# Appendix: Limits and scaling of missing and alternating levels

## Nuclear spin weights

Consider a centrosymmetric linear molecule with one pair of equivalent nuclei of spin $I$, and let $N$ be its angular momentum excluding spins. Nuclear exchange is the product of space inversion (parity $p$) and vibronic inversion ($+1$ for g, $-1$ for u). Since $p=\pm(-1)^N$ in $\Sigma^\pm$ states, exchange multiplies the rovibronic function by $s(-1)^N$, with $s=1$ for $\Sigma_g^+,\Sigma_u^-$ and $s=-1$ for $\Sigma_g^-,\Sigma_u^+$.

With $d=2I+1$, there are $d(d+1)/2$ symmetric and $d(d-1)/2$ antisymmetric nuclear spin states. The total function must acquire $(-1)^{2I}$, so level $N$ has weight

$$w_N=\frac{d^2}{2}\left[1+\eta(-1)^N\right],\qquad \eta=\frac{s(-1)^{2I}}{d}.$$

Strong and weak weights stand in the ratio $1+1/I$. Alternation thus fades as $I\to\infty$, whereas $I=0$ removes odd $N$ for $s=1$ and even $N$ for $s=-1$. In a $\Pi$ state each $N\ge1$ has two $\Lambda$- or $l$-doubling components of opposite parity; for $I=0$ one survives.

## Dimensionless parameters

Take rigid homonuclear diatomic rotors in thermal equilibrium, with one vibrational level per electronic state and no fine-structure or doubling splittings. The energies are $B_\Sigma N(N+1)$ for a $^1\Sigma$ state and $\Delta+B_\Pi[N(N+1)-2]$ for a $^3\Pi$ state, with $\Delta>0$. For atomic mass $m$ and bond length $r$, $B=\hbar^2/(mr^2)$. Four energies give three ratios:

$$x=\frac{B_\Sigma}{k_BT},\qquad b=\frac{B_\Pi}{B_\Sigma},\qquad \delta=\frac{\Delta}{B_\Sigma}.$$

## Temperature limits

The $\Sigma$ partition function is

$$Q_\Sigma=\frac{d^2}{2}(Z_++\eta Z_-),\qquad Z_\pm(x)=\sum_{N\ge0}(\pm1)^N(2N+1)e^{-xN(N+1)}.$$

For $x\gg1$ the lowest levels give

$$Q_\Sigma=\frac{d^2}{2}\left[(1+\eta)(1+5e^{-6x})+3(1-\eta)e^{-2x}+O(e^{-12x})\right].$$

For $x\ll1$, the summand $f(N)$ of $Z_+$ has integral $1/x$, with $f(0)=1$, $f'(0)=2-x$ and $f'''(0)=-12x+O(x^2)$. The Euler–Maclaurin formula yields

$$Z_+=\frac1x+\frac13+\frac{x}{15}+O(x^2).$$

Completing the square and applying Poisson summation gives

$$Z_-=e^{x/4}\left(\frac{\pi}{x}\right)^{3/2}\sum_{n\ge0}(-1)^n(2n+1)e^{-\pi^2(2n+1)^2/(4x)},$$

so that

$$\frac{Z_-}{Z_+}=\frac{\pi^{3/2}}{\sqrt x}\,e^{-\pi^2/(4x)}\left[1-\frac{x}{12}+O(x^2)\right].$$

The exchange term vanishes faster than any power of $x$, leaving the symmetry number 2. Define the exchange crossover by $Z_-/Z_+=1/2$. The terms $N=0,1$ give $x_c\approx\ln3$, and the full sums give $x_c=1.095$. Hence $T_c\propto1/(mr^2)$.

## Gap limits

For $I=0$, the population ratio of $^3\Pi_u$ to $^1\Sigma_g^+$ is

$$R=\frac{6e^{-(\delta-2b)x}\,[Z_+(bx)-1]}{Z_+(x)+Z_-(x)}.$$

For $x,bx\ll1$ the expansions above give

$$R=\frac6b\,e^{-\delta x}\left[1+\frac{4b-1}{3}x+O(x^2)\right].$$

The 6 combines three electron spin states with a factor 2, because $\Pi$ retains every $N\ge1$ while $\Sigma$ loses alternate levels. For $x,bx\gg1$,

$$R\simeq9e^{-\delta x}[1+\epsilon(x)],\qquad \epsilon(x)=\tfrac53e^{-4bx}-5e^{-6x}.$$

For fixed $b<6$, $R$ passes through unity at a temperature $T_*$. Solving $\ln R=0$ in each regime gives

$$k_BT_*=\frac{\Delta-(4B_\Pi-B_\Sigma)/3}{\ln(6/b)}+O(B_\Sigma/\delta)\qquad(\delta\gg1),$$

$$k_BT_*\simeq\frac{\Delta}{\ln9}\left[1-\frac{\epsilon(\delta^{-1}\ln9)}{\ln9}\right]\qquad(\delta\ll1).$$

Since $b=(r_\Sigma/r_\Pi)^2$, both leading terms are independent of mass at fixed gap and bond lengths. The large-gap correction scales as $1/m$.

The reduced gap $\delta$ carries $k_BT_*/\Delta$ from one limit to the other, as the full sums show at fixed $b=0.925$, the value for the $\mathrm{C}_2$ model below. The curve starts at $1/\ln9=0.455$, dips slightly where $\epsilon>0$, and then rises toward $1/\ln(6/b)=0.535$. The model, marked at $\delta=336$, lies just below this large-gap limit.

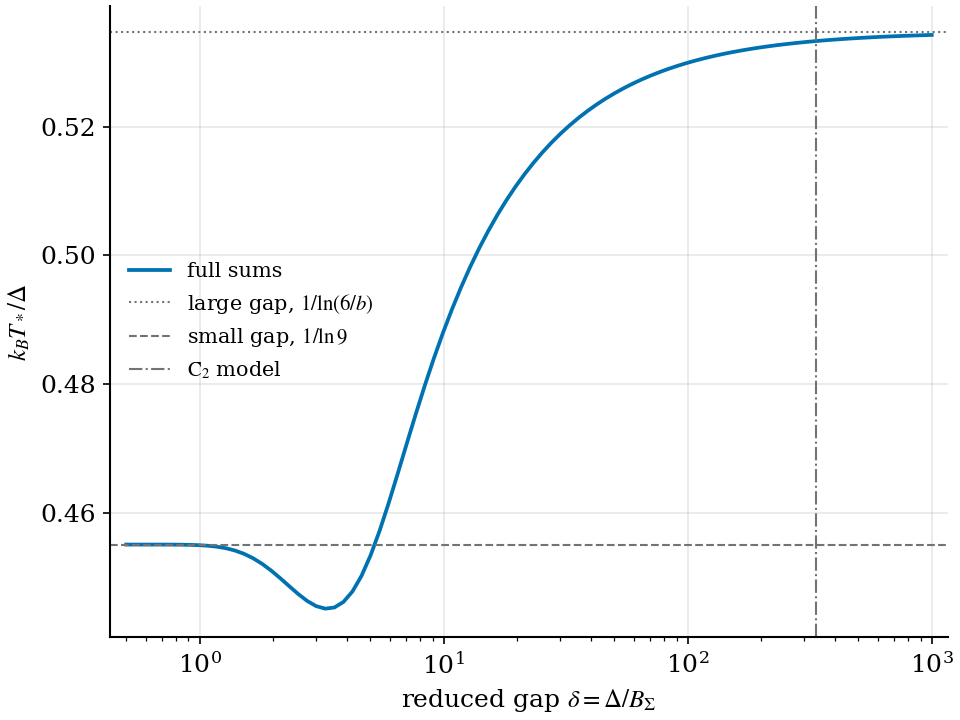

## A model of $^{12}\mathrm{C}_2$

Take $I=0$ and $m=12$ amu. Then $X\,^1\Sigma_g^+$ retains even $J=N$, and $a\,^3\Pi_u$ retains the negative-parity component of each rotational level. Assume the model parameters $r_\Sigma=0.125$ nm, $r_\Pi=0.13$ nm and $\Delta=75$ meV. They give $B_\Sigma=0.223$ meV, $b=0.925$ and $\delta=336$, placing the model in the large-gap regime.

| Model quantity | Value |
|---|---|
| Exchange crossover $T_c$ | 2.36 K |
| $Z_-/Z_+$ at 10 K | 7.72 × 10⁻⁴ |
| Triplet fraction $R/(1+R)$ at 300 K | 0.264 |
| $T_*$, leading term | 465.4 K |
| $T_*$, with first correction | 464.1 K |
| $T_*$, full sums | 464.1 K |